Appendix: Short-range-order relaxation in a four-site cell

Model

Take a model fcc Ni–Cr resistor film, treated as a bulk lattice, with Cr fraction c = 0.25. Wave vectors are in units of 2π/a. A site at (i, j, l)a/2, with i + j + l even, belongs to class m = 2i + j (mod 4). Sites of one class share one continuous composition deviation u_m, and Σu_m = 0. This four-site cell holds three fluctuating modes: W = (1 ½ 0), −W, and X = (0 1 0), which is equivalent to 2W.

With u_k = ½ Σ_m u_m exp(−iπqm/2), where q = 1, 3, 2 for W, −W, X, define α(k) = ⟨|u_k|²⟩/[c(1−c)]. The free energy per cell is

F = ½ Σ_k kT D(k)|u_k|²/[c(1−c)],  D(k) = 1 + c(1−c)V(k)/kT.

V(k) contains first- and second-neighbour interactions V₁ and V₂ and an on-site term V₀(T). Summing over 12 first and 6 second neighbours gives

V(W) = V₀ − 4V₁ + 2V₂,  V(X) = V₀ − 4V₁ + 6V₂.

Equilibrium

Gaussian statistics give α_eq(k) = 1/D(k), the Krivoglaz–Clapp–Moss form. In equilibrium we impose the variance of 0-or-1 site occupations, ⟨u_m²⟩ = c(1−c), so that the average of α over the four wave vectors is 1. Since α(0) = 0 in the closed cell,

2/D(W) + 1/[D(W) + δ] = 4,  δ = 4c(1−c)V₂/kT.

This condition fixes V₀. Its positive root is

D(W) = [3 − 4δ + √(9 + 8δ + 16δ²)]/8,  D(X) = D(W) + δ.

For V₂ > 0 both D are positive, so both modes are stable, and the larger α lies at W.

Relaxation

Let neighbouring sites exchange atoms with linear-response rate Γ per bond. Then

du_k/dt = −Λ(k)D(k)u_k + η_k,  Λ(k) = Γ Σ_r [1 − cos(k·r)],

where r runs over the 12 first neighbours. The white noise η_k has strength 2Λ(k)c(1−c), which makes F the equilibrium free energy. Hence dα/dt = −2Λ(Dα − 1), and at constant T and V₀

α(k,t) = α_eq(k) + [α(k,0) − α_eq(k)] exp[−r(k)t],  r(k) = 2Λ(k)D(k).

Both modes have Λ = 16Γ, so r(W) < r(X): the diffuse peak relaxes more slowly.

Numbers

Assume V₂ = 40 meV and, at the annealing temperature, Γ = 10⁻⁴ s⁻¹. The film is equilibrated at 1200 K, then held at 800 K.

α_eq(W): 1.48 at 1200 K, 1.54 at 800 K
α_eq(X): 1.04 at 1200 K, 0.922 at 800 K
1/r at 800 K: 481 s for W, 288 s for X

Comparison with the general statement

The cell reproduces the equilibrium form and the rate 2Λ(k)[1 + c(1−c)V(k)/kT] mode by mode. Two conditions become visible.

First, the sum rule holds in both equilibrium states, but not between them. With Δ the rise of α_eq(W) on cooling, the average is

1 − (Δ/2){exp[−r(W)t] − exp[−r(X)t]}.

It reaches its minimum, 0.9947, at t = ln[r(X)/r(W)]/[r(X) − r(W)] = 368 s. Holding it at 1 throughout would require a time-dependent V₀, and D(k) would then no longer be constant.

How does the average of α depart from the sum rule and return to it during the hold? The plot follows it in time after the step from 1200 K to 800 K, at constant V₀, with c = 0.25, V₂ = 40 meV and Γ = 10⁻⁴ s⁻¹. The average starts at 1, falls to its minimum and then climbs back more slowly than it fell.

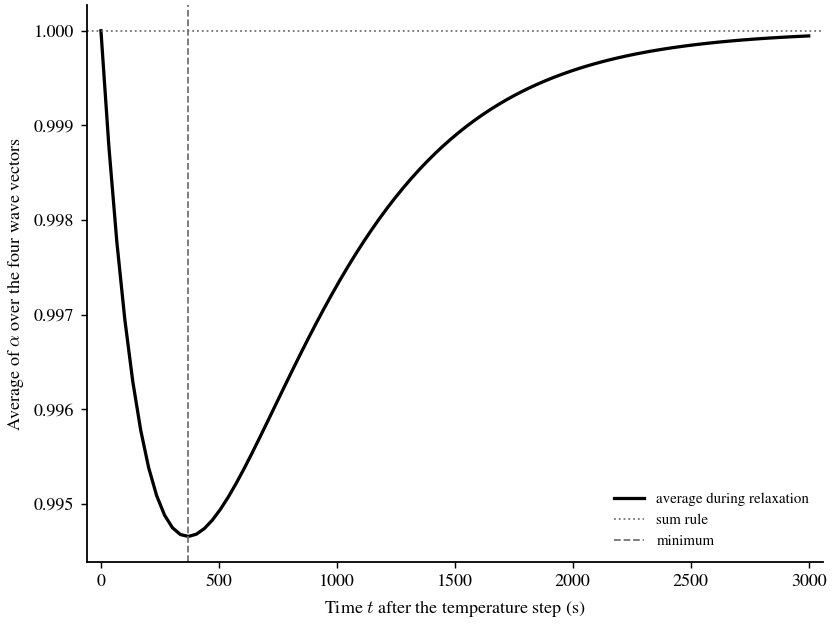

Second, r(k) = 2Λ(k)/α_eq(k), so the peak is slowest among modes of equal Λ. In an infinite crystal Λ(k) → 0 as k → 0; with D finite there, long-wavelength composition modes relax more slowly still.